# Surface plasmon at one interface: dispersion and propagation length

**Premises and conventions.** The plane $z=0$ separates a dielectric ($z>0$) from a metal ($z<0$). Both fill their half spaces and are homogeneous, isotropic, local and nonmagnetic. Their relative permittivities are $\varepsilon_d>0$ (real) and $\varepsilon_m=\varepsilon_1+i\varepsilon_2$. Fields vary in time as $e^{-i\omega t}$, so an absorbing metal has $\varepsilon_2>0$. The vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$, with $\lambda$ the vacuum wavelength.

The wave runs along $x$ and does not depend on $y$. In p polarisation the magnetic field points along $y$; in s polarisation the electric field does. A wave is *bound* if its fields decay away from the interface on both sides. The in-plane wavevector component $k_x$ is written $q$.

## Problem 1. Fields on each side

Write down a bound p-polarised wave with in-plane wavevector $q$. Find its electric field and the relation between $q$ and the decay constants.

**Solution.** Let the magnetic field be

$$H_y=A\,e^{iqx-\kappa_d z}\quad(z>0),\qquad H_y=A\,e^{iqx+\kappa_m z}\quad(z<0),$$

with $\mathrm{Re}\,\kappa_d>0$ and $\mathrm{Re}\,\kappa_m>0$. The common amplitude $A$ makes the tangential field $H_y$ continuous at $z=0$.

In a medium of permittivity $\varepsilon$, Ampère's law reads $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\,\mathbf E$. Its $x$ and $z$ components give

$$E_x=-\frac{i}{\omega\varepsilon_0\varepsilon}\,\frac{\partial H_y}{\partial z},\qquad E_z=\frac{i}{\omega\varepsilon_0\varepsilon}\,\frac{\partial H_y}{\partial x}=-\frac{q}{\omega\varepsilon_0\varepsilon}H_y .$$

Faraday's law, $\partial_zE_x-\partial_xE_z=i\omega\mu_0H_y$, then becomes

$$\frac{i(q^2-\kappa^2)}{\omega\varepsilon_0\varepsilon}H_y=i\omega\mu_0H_y .$$

With $\varepsilon_0\mu_0=1/c^2$ this fixes both decay constants:

$$\kappa_d^2=q^2-\varepsilon_dk_0^2,\qquad \kappa_m^2=q^2-\varepsilon_mk_0^2 .$$

## Problem 2. Matching at the interface

Find the condition that ties the two sides together. Show that s polarisation has no bound wave.

**Solution.** The tangential electric field $E_x$ must be continuous. At $z=0$, Problem 1 gives

$$E_x(0^+)=\frac{i\kappa_d}{\omega\varepsilon_0\varepsilon_d}H_y,\qquad E_x(0^-)=-\frac{i\kappa_m}{\omega\varepsilon_0\varepsilon_m}H_y .$$

Equating them yields the p-polarised matching condition

$$\frac{\kappa_d}{\varepsilon_d}+\frac{\kappa_m}{\varepsilon_m}=0 .$$

For real permittivities and real positive decay constants, the two terms can cancel only if $\varepsilon_m$ and $\varepsilon_d$ have opposite signs. The metal must therefore have a negative permittivity.

In s polarisation the field is $E_y=Be^{iqx-\kappa_dz}$ above and $E_y=Be^{iqx+\kappa_mz}$ below. Faraday's law gives $i\omega\mu_0H_x=-\partial_zE_y$. Continuity of $H_x$ then demands $-\kappa_d=\kappa_m$, or $\kappa_d+\kappa_m=0$ when $B\neq0$. Two numbers with positive real parts cannot add to zero, so no bound s-polarised wave exists under these premises.

## Problem 3. The wavevector and the condition for binding

Solve the matching condition for $q$. For a lossless metal, find the permittivities that give a bound wave.

**Solution.** Move one term of the matching condition to the other side and square:

$$\varepsilon_m^2(q^2-\varepsilon_dk_0^2)=\varepsilon_d^2(q^2-\varepsilon_mk_0^2).$$

Collecting terms gives

$$q^2(\varepsilon_m-\varepsilon_d)(\varepsilon_m+\varepsilon_d)=k_0^2\,\varepsilon_m\varepsilon_d(\varepsilon_m-\varepsilon_d).$$

The case $\varepsilon_m=\varepsilon_d$ is excluded, because the matching condition would then read $\kappa_d+\kappa_m=0$. Division by $\varepsilon_m-\varepsilon_d$ leaves

$$\boxed{\,q=k_0\sqrt{\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}}\,}$$

Squaring can add false solutions, so the decay constants must be checked. Inserting $q^2$ into the relations of Problem 1 gives

$$\kappa_d^2=-\frac{\varepsilon_d^2k_0^2}{\varepsilon_m+\varepsilon_d},\qquad \kappa_m^2=-\frac{\varepsilon_m^2k_0^2}{\varepsilon_m+\varepsilon_d}.$$

Define $g=k_0/\sqrt{-(\varepsilon_m+\varepsilon_d)}$, with the square root of nonnegative real part. Up to a common sign, the pair that satisfies the unsquared matching condition is

$$\kappa_d=\varepsilon_d\,g,\qquad \kappa_m=-\varepsilon_m\,g .$$

Now let $\varepsilon_m$ be real.

- If $\varepsilon_m+\varepsilon_d>0$, then $g$ is imaginary. So is $\kappa_d$, and the field does not decay into the dielectric.
- If $\varepsilon_m+\varepsilon_d=0$, the equation for $q^2$ has no finite solution.
- If $\varepsilon_m+\varepsilon_d<0$, then $g>0$ and $\varepsilon_m<0$. Both decay constants are positive, and $q^2$ is positive.

A lossless interface thus carries a bound wave if and only if $\varepsilon_m<-\varepsilon_d$.

In that case $\kappa_d^2>0$ means $q>\sqrt{\varepsilon_d}\,k_0$. A plane wave arriving through the dielectric at angle $\theta$ from the normal has $k_x=\sqrt{\varepsilon_d}\,k_0\sin\theta\le\sqrt{\varepsilon_d}\,k_0$. It cannot match $q$ on a flat interface.

## Problem 4. The dispersion curve of a model metal

Take a lossless Drude metal, $\varepsilon_m=1-\omega_p^2/\omega^2$, and a constant $\varepsilon_d$. Find $\omega(q)$ for the bound wave and its two limits.

**Solution.** The binding condition $\varepsilon_m<-\varepsilon_d$ becomes

$$\omega<\omega_{sp},\qquad \omega_{sp}=\frac{\omega_p}{\sqrt{1+\varepsilon_d}} .$$

Abbreviate $W=\omega^2$, $P=\omega_p^2$ and $Q=c^2q^2$. The boxed result, squared and cleared of fractions, is the quadratic

$$f(W)=\varepsilon_dW^2-BW+PQ=0,\qquad B=\varepsilon_dP+(1+\varepsilon_d)Q .$$

To see which root is bound, evaluate $f$ at $W=\omega_{sp}^2=P/(1+\varepsilon_d)$:

$$f(\omega_{sp}^2)=-\frac{\varepsilon_d^2P^2}{(1+\varepsilon_d)^2}<0 .$$

The parabola opens upwards, so $\omega_{sp}^2$ lies between two real roots. The lower root has $\omega<\omega_{sp}$ and is the bound wave:

$$\omega^2=\frac{2PQ}{B+\sqrt{B^2-4\varepsilon_dPQ}} .$$

For $Q\to0$, $B\to\varepsilon_dP$ and $\omega\to cq/\sqrt{\varepsilon_d}$, which is the light line of the dielectric. For $Q\to\infty$, the square root approaches $(1+\varepsilon_d)Q$ and $\omega\to\omega_{sp}$. The curve starts along the light line, stays below it because $q>\sqrt{\varepsilon_d}\,k_0$, and levels off at $\omega_{sp}$.

The bound wave is compared with the light line of the dielectric, $\omega=cq/\sqrt{\varepsilon_d}$, in a plot of $\omega/\omega_p$ against $cq/\omega_p$ for an assumed $\varepsilon_d=$ 1.8. The two nearly coincide at small $q$. At larger $q$ the light line keeps rising, while the bound wave bends away below it and approaches $\omega_{sp}=$ 0.598 $\omega_p$.

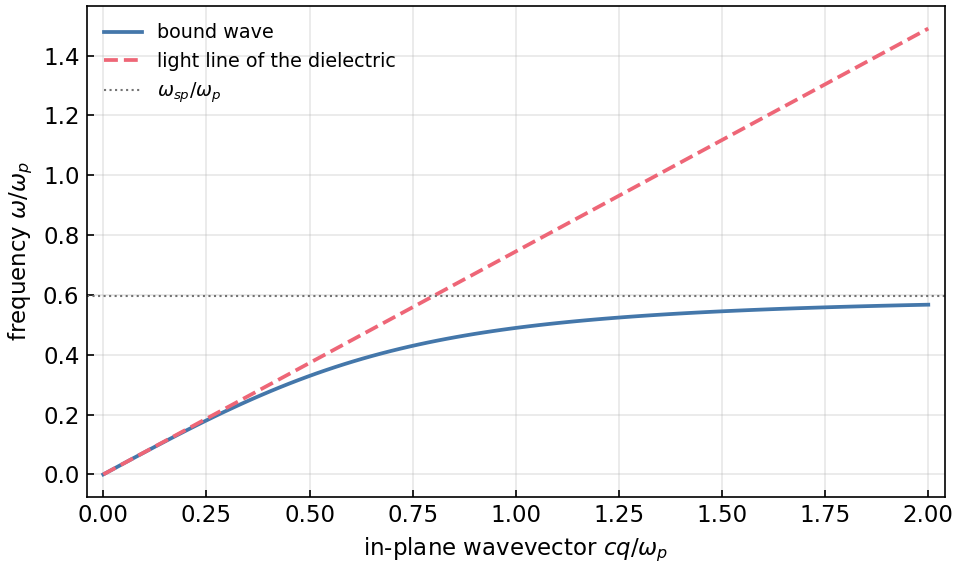

## Problem 5. Loss and the intensity length

Let the metal absorb, with $\varepsilon_2>0$ and $\varepsilon_1<-\varepsilon_d$. Show that the wave is still bound, that it decays in its direction of travel, and find the distance over which its intensity falls by a factor $e$.

**Solution.** *Binding.* Here $-(\varepsilon_m+\varepsilon_d)=(|\varepsilon_1|-\varepsilon_d)-i\varepsilon_2$ has a phase between $-\pi/2$ and $0$. Therefore $g$ has a phase between $0$ and $\pi/4$, and $\mathrm{Re}\,\kappa_d=\varepsilon_d\,\mathrm{Re}\,g>0$. The factor $-\varepsilon_m=|\varepsilon_1|-i\varepsilon_2$ has a phase between $-\pi/2$ and $0$. The product $\kappa_m=-\varepsilon_mg$ then has a phase between $-\pi/2$ and $\pi/4$, so $\mathrm{Re}\,\kappa_m>0$. The condition $\varepsilon_1<-\varepsilon_d$ remains sufficient for binding.

*Decay along $x$.* From the boxed result,

$$\mathrm{Im}\,q^2=k_0^2\,\frac{\varepsilon_d^2\,\varepsilon_2}{|\varepsilon_m+\varepsilon_d|^2}>0 .$$

Since $\mathrm{Im}\,q^2=2\,\mathrm{Re}\,q\;\mathrm{Im}\,q$, the root with $\mathrm{Re}\,q>0$ also has $\mathrm{Im}\,q>0$. Its phase advances towards $+x$ and its amplitude falls towards $+x$.

*Length.* At fixed $z$, every field component carries the factor $e^{iqx}$. Intensity is quadratic in the fields and carries $|e^{iqx}|^2=e^{-2x\,\mathrm{Im}\,q}$. The $1/e$ intensity length is

$$\boxed{\,L=\frac{1}{2\,\mathrm{Im}\,q}\,}$$

The amplitude falls by a factor $e$ over $2L$.

## Problem 6. The low-loss formula and its first correction

Expand $L$ for small $\varepsilon_2$, and find the leading relative correction.

**Solution.** Regard $q$ as a function of $\varepsilon_m$. Differentiating the formula of Problem 3 gives

$$\frac{dq}{d\varepsilon_m}=\frac{k_0}{2\varepsilon_m^2}\left(\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}\right)^{3/2}.$$

For real $\varepsilon_m<-\varepsilon_d$, $q$ and all its derivatives are real. The Taylor series about $\varepsilon_1$ in the step $i\varepsilon_2$ therefore has the imaginary part

$$\mathrm{Im}\,q=\varepsilon_2\,q'(\varepsilon_1)-\frac{\varepsilon_2^3}{6}\,q'''(\varepsilon_1)+O(\varepsilon_2^5).$$

The nearest singular point of $q$ is $\varepsilon_m=-\varepsilon_d$, so the series converges for $\varepsilon_2<|\varepsilon_1|-\varepsilon_d$. Keeping the first term gives

$$\boxed{\,L_0=\frac{\varepsilon_1^2}{k_0\,\varepsilon_2}\left(\frac{\varepsilon_1+\varepsilon_d}{\varepsilon_1\varepsilon_d}\right)^{3/2}}$$

Numerator and denominator in the bracket are both negative, so the bracket is positive.

For the correction, write $\sigma=\varepsilon_m+\varepsilon_d$. The first derivative is proportional to $|\varepsilon_m|^{-1/2}|\sigma|^{-3/2}$, and its logarithmic derivative is $-1/(2\varepsilon_m)-3/(2\sigma)$. The square of this plus its own derivative equals $q'''/q'$:

$$\frac{q'''}{q'}=\frac{3}{4\varepsilon_m^2}+\frac{3}{2\varepsilon_m\sigma}+\frac{15}{4\sigma^2}.$$

Evaluate at $\varepsilon_m=\varepsilon_1$, with $\sigma_1=\varepsilon_1+\varepsilon_d$. Then $L=L_0\,[1+\delta+O(\varepsilon_2^4)]$ with

$$\delta=\varepsilon_2^2\left(\frac{1}{8\varepsilon_1^2}+\frac{1}{4\varepsilon_1\sigma_1}+\frac{5}{8\sigma_1^2}\right).$$

All three terms are positive. To this order, $L_0$ falls short of $L$ by the fraction $\delta$.

## Problem 7. The same length from an energy balance

Derive $L$ from the power carried by the wave and the heat produced in the metal, without using $\mathrm{Im}\,q$ as a decay rate.

**Solution.** Let $S(x)$ be the time-averaged power flowing along $x$ per unit width in $y$, and $U(x)$ the heat produced per unit length and width. The fields vanish at large $|z|$, so Poynting's theorem gives $dS/dx=-U$. Both quantities are quadratic in the fields and vary as $e^{-x/L}$. Hence $S/L=U$, and $L=S/U$.

The flux density along $x$ is

$$-\tfrac12\mathrm{Re}(E_zH_y^*)=\frac{|H_y|^2}{2\omega\varepsilon_0}\,\mathrm{Re}\frac{q}{\varepsilon}.$$

Integrating over both half spaces at $x=0$ gives

$$S=\frac{|A|^2}{4\omega\varepsilon_0}\left[\frac{\mathrm{Re}(q/\varepsilon_d)}{\mathrm{Re}\,\kappa_d}+\frac{\mathrm{Re}(q/\varepsilon_m)}{\mathrm{Re}\,\kappa_m}\right].$$

The heat density in the metal is $\tfrac12\omega\varepsilon_0\varepsilon_2|\mathbf E|^2$. With the field components of Problem 1, its integral is

$$U=\frac{|A|^2\,\varepsilon_2}{4\omega\varepsilon_0}\,\frac{|q|^2+|\kappa_m|^2}{|\varepsilon_m|^2\,\mathrm{Re}\,\kappa_m}.$$

The ratio is

$$L=\frac{|\varepsilon_m|^2\,\mathrm{Re}\,\kappa_m}{\varepsilon_2\,(|q|^2+|\kappa_m|^2)}\left[\frac{\mathrm{Re}(q/\varepsilon_d)}{\mathrm{Re}\,\kappa_d}+\frac{\mathrm{Re}(q/\varepsilon_m)}{\mathrm{Re}\,\kappa_m}\right].$$

## Problem 8. A model silver–water interface at 700 nm

A metrology target has a metal surface under a transparent liquid. Model the silver–water pair by the assumed permittivities $\varepsilon_1=$ −20, $\varepsilon_2=$ 1 and $\varepsilon_d=$ 1.8. The numbers below belong to this model, not to measured silver or water. The vacuum wavelength is 700 nm.

1. Find the plasmon wavelength and the intensity depths on both sides.
2. Find the propagation length and compare it with the low-loss formula.
3. Find the grating pitch that launches the wave at normal incidence.
4. Find the flat spacing between two targets over which the plasmon intensity falls to 1 % of its starting value.

**Solution.** *Part 1.* The binding condition holds, since $\varepsilon_1+\varepsilon_d=$ −18.2 is negative. The boxed wavevector gives $\mathrm{Re}\,q/k_0=$ 1.406, compared with $\sqrt{\varepsilon_d}=$ 1.342 for light in the liquid. The plasmon wavelength is

$$\lambda_{sp}=\frac{2\pi}{\mathrm{Re}\,q},$$

which equals 497.8 nm. Away from the interface the intensity falls by a factor $e$ over $1/(2\,\mathrm{Re}\,\kappa)$. This depth is 132 nm in the liquid and 11.9 nm in the metal.

*Part 2.* The imaginary part of the wavevector is 0.03112 µm⁻¹, so $L=$ 16.07 µm. The energy balance of Problem 7 gives 16.07 µm. The low-loss formula gives $L_0=$ 16.02 µm, and the predicted correction is $\delta=$ 0.289 %.

The value of $\varepsilon_2$ controls the length. Two further assumed values, with $\varepsilon_1$ and $\varepsilon_d$ unchanged, show this:

| $\varepsilon_2$ | $L$ (µm) | $L_0$ (µm) |
|---|---|---|
| 0.5 | 32.06 | 32.04 |
| 1 | 16.07 | 16.02 |
| 2 | 8.102 | 8.009 |

Since $L_0\propto1/\varepsilon_2$, a given relative error in a small $\varepsilon_2$ passes to the length with equal size and opposite sign, to first order in that error.

*Part 3.* Let a grating have lines along $y$ and pitch $\Lambda$. By Floquet's theorem it couples values of $k_x$ that differ by integer multiples of $2\pi/\Lambda$. At normal incidence the incoming wave has $k_x=0$, and the first order reaches $2\pi/\Lambda$. Assume the grating is shallow enough to leave $q$ unchanged. Matching to $\mathrm{Re}\,q$ then requires $\Lambda=\lambda_{sp}$, a pitch of 497.8 nm. The incident electric field must have a component along $x$, across the lines, to supply the p-polarised wave.

*Part 4.* Let the plasmon leave the first target as a plane wave and cross a flat surface of the same metal and liquid. Its intensity after a distance $d$ is $e^{-d/L}$ times the starting value. For a remaining fraction $r$,

$$d=L\ln\frac1r .$$

With $r=$ 1 % the spacing is 74.0 µm.